# Carbon-vacancy removal front under carbon injection: reading transport parameters from front depths

A 4H-SiC layer contains immobile carbon vacancies of uniform density $N_V$. A carbon implant at its surface injects carbon interstitials during an anneal at 1650 °C. The vacancies disappear down to a depth $L(t)$, measured from the inner edge of the implant. This page infers the transport parameters from such depths and carries the data errors through.

## The problem

The data below are made up for this exercise and rounded as measured values would be. Five pieces of the same layer were annealed for different times.

| Piece | Time $t_i$ (s) | Front depth $L_i$ (µm) |
|---|---|---|
| 1 | 600 | 4.3 |
| 2 | 1800 | 9.8 |
| 3 | 3600 | 16.7 |
| 4 | 7200 | 25.8 |
| 5 | 14400 | 40.2 |

The depth errors are independent, with mean zero and standard deviation $\sigma_L$ = 0.4 µm. The times are taken as free of error. The vacancy density is $N_V$ = 2 × 10¹⁴ cm$^{-3}$, with an independent relative standard error of 10%.

**Find** the parameter combinations that the depths determine, their values and their standard errors.

## The model

The premises are:

- One interstitial removes one vacancy, so fast that the interstitial density $C$ is zero at $x=L$.
- The interstitial diffusivity $D$ is constant, and no vacancies form behind the front.
- The implant edge stays at $x=0$ (no surface recession) and supplies the inward flux $J=h(C^*-C_0)$. Here $C_0=C(0)$, $h$ is the exchange velocity, and $C^*$ is the constant density at which the exchange flux vanishes.
- $C^*\ll N_V$, and $L=0$ at $t=0$.

For a steady profile, $C$ falls linearly from $C_0$ to zero, so $J=DC_0/L$. Equating the two fluxes gives

$$C_0=\frac{C^*L}{L+D/h},\qquad J=\frac{C^*}{1/h+L/D}.$$

Each unit area of front uses $N_V\,dL$ interstitials to advance by $dL$, hence $N_V\,dL/dt=J$. The ratio of the diffusion time $L^2/D$ to the time $L/(dL/dt)$ in which the depth changes is

$$\frac{L}{D}\frac{dL}{dt}=\frac{C_0}{N_V}<\frac{C^*}{N_V}\ll1,$$

which is consistent with the steady profile. Separating variables and integrating from zero depth gives

$$\frac{L^2}{2D}+\frac{L}{h}=\frac{C^*t}{N_V}.$$

## What the depths determine

Multiplying the front law by $N_V/C^*$ gives

$$t=aL+bL^2,\qquad a=\frac{N_V}{hC^*},\qquad b=\frac{N_V}{2DC^*}.$$

If $C^*$ is multiplied by a factor $k$ while $D$ and $h$ are divided by $k$, then $a$ and $b$ do not change. The depths therefore cannot separate $D$, $h$ and $C^*$. Together with $N_V$ they determine

$$hC^*=\frac{N_V}{a},\qquad DC^*=\frac{N_V}{2b},\qquad \ell\equiv\frac{D}{h}=\frac{a}{2b}.$$

The product $hC^*$ is the flux at $L=0$. Since $J=hC^*/(1+L/\ell)$, the flux has dropped to half of this value at $L=\ell$.

## The fit

Division by $L$ turns the law into a straight line, $y=t/L=a+bL$. An unweighted least-squares line through the $n=5$ points $(L_i,y_i)$ has

$$\hat b=\sum_i\beta_iy_i,\qquad \hat a=\sum_i\alpha_iy_i,$$

$$\beta_i=\frac{L_i-\bar L}{\sum_j(L_j-\bar L)^2},\qquad \alpha_i=\frac1n-\bar L\,\beta_i,$$

where $\bar L$ is the mean measured depth. The data give $\hat a$ = 118 s/µm and $\hat b$ = 6.03 s/µm².

## How the depth errors carry through

The measured depth enters both axes of the line, so the errors of $y_i$ and $L_i$ are linked. Write $L_i=L_i^0+e_i$, where $L_i^0$ is the true depth. Inserting $L_i^0=L_i-e_i$ into $t_i=aL_i^0+b(L_i^0)^2$ and dividing by $L_i$ gives

$$y_i-a-bL_i=-g_ie_i+\frac{b\,e_i^2}{L_i},\qquad g_i=\frac{a}{L_i}+2b.$$

The quadratic term is smaller than the linear one by a factor below $|e_i|/(2L_i)$. For an error of one $\sigma_L$ at the shortest depth this bound is 4.7%. The quadratic term is dropped from here on.

The coefficients satisfy $\sum\alpha_i=1$, $\sum\alpha_iL_i=0$, $\sum\beta_i=0$ and $\sum\beta_iL_i=1$. Therefore $\hat a-a=\sum\alpha_i(y_i-a-bL_i)$, and likewise for $\hat b$ with $\beta_i$. To first order,

$$\delta a=-\sum_i\alpha_ig_ie_i,\qquad \delta b=-\sum_i\beta_ig_ie_i.$$

Independent depth errors then give

$$\sigma_a^2=\sigma_L^2\sum_i\alpha_i^2g_i^2,\qquad \sigma_b^2=\sigma_L^2\sum_i\beta_i^2g_i^2.$$

With the fitted values in $g_i$, $\sigma_a$ = 10 s/µm and $\sigma_b$ = 0.36 s/µm².

For the length $\ell=a/(2b)$, the same errors $e_i$ act through both parameters:

$$\delta\ell=\frac{\delta a-2\ell\,\delta b}{2b}=-\sum_i\gamma_ie_i,\qquad \gamma_i=\frac{(\alpha_i-2\ell\beta_i)g_i}{2b},$$

$$\sigma_\ell=\sigma_L\Big(\sum_i\gamma_i^2\Big)^{1/2}.$$

This gives $\sigma_\ell$ = 1.4 µm. Treating $\delta a$ and $\delta b$ as independent would give 1.0 µm, which is too small: their covariance $\sigma_L^2\sum\alpha_i\beta_ig_i^2$ is negative here, and it enters $\sigma_\ell^2$ with a negative factor.

The error of $N_V$ cancels in $\ell$ but enters both products:

$$\left(\frac{\sigma_{hC^*}}{hC^*}\right)^2=\left(\frac{\sigma_N}{N_V}\right)^2+\left(\frac{\sigma_a}{a}\right)^2,\qquad
\left(\frac{\sigma_{DC^*}}{DC^*}\right)^2=\left(\frac{\sigma_N}{N_V}\right)^2+\left(\frac{\sigma_b}{b}\right)^2.$$

## Result

| Quantity | Value | Standard error |
|---|---|---|
| $hC^*$ (cm$^{-2}$ s$^{-1}$) | 1.69 × 10⁸ | 2.2 × 10⁷ |
| $DC^*$ (cm$^{-1}$ s$^{-1}$) | 1.66 × 10⁵ | 1.9 × 10⁴ |
| $\ell=D/h$ (µm) | 9.82 | 1.4 |

To check the fit against the depths themselves, take the positive root of $t=aL+bL^2$:

$$L(t)=-\ell+\sqrt{\ell^2+t/b}.$$

| Piece | Fitted depth (µm) | Measured minus fitted (µm) |
|---|---|---|
| 1 | 4.2 | 0.12 |
| 2 | 10.1 | -0.25 |
| 3 | 16.5 | 0.19 |
| 4 | 26.1 | -0.30 |
| 5 | 40.0 | 0.18 |

Every difference is smaller in magnitude than $\sigma_L$.

The measured depths follow the fitted curve through its bend from the linear law $L=t/a$ at short times toward the square-root law $L=\sqrt{t/b}$ at long times. Both axes are logarithmic, and all three curves use the fitted values $a$ = 118 s/µm and $b$ = 6.03 s/µm². The two limiting laws cross at $L=2\ell$ = 19.6 µm, within the range of the measured depths.

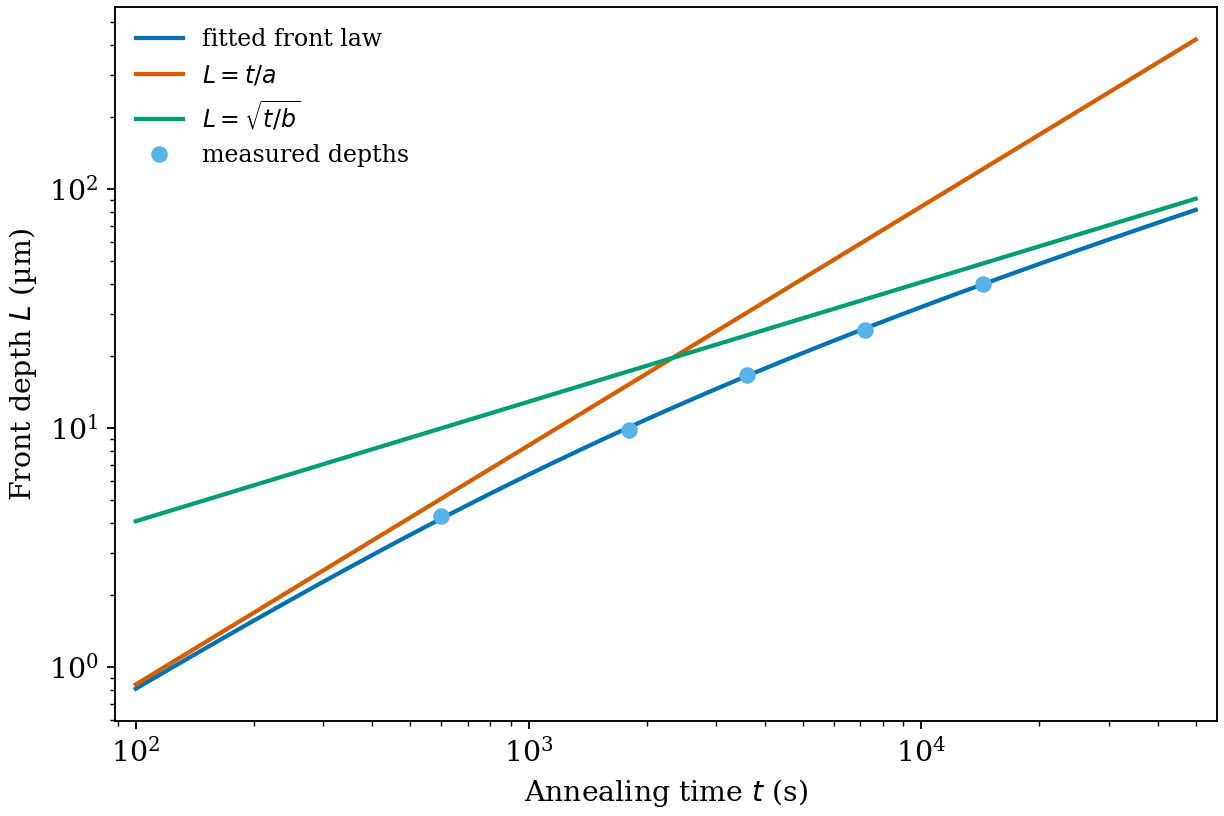

## A shared depth error

If the implant edge is misplaced so that every measured depth is too large by the same small $e$, the terms add with their signs:

$$\delta\ell=-e\sum_i\gamma_i.$$

For these data $\sum\gamma_i$ = 3.75, so a shared excess makes the inferred $\ell$ too small. The small residuals do not rule out such a shift, because part of it is absorbed by $a$ and $b$.

## From products to separate parameters

A value of $C^*/N_V$ from outside the depth data fixes the remaining freedom:

$$D=\frac{1}{2b}\,\frac{N_V}{C^*},\qquad h=\frac1a\,\frac{N_V}{C^*}.$$

For an assumed ratio $C^*/N_V$ = 0.01, the model has $D$ = 8.29 × 10⁻⁸ cm²/s and $h$ = 8.44 × 10⁻⁵ cm/s. Halving the assumed ratio doubles both values and leaves $\ell$ and the fitted depths unchanged.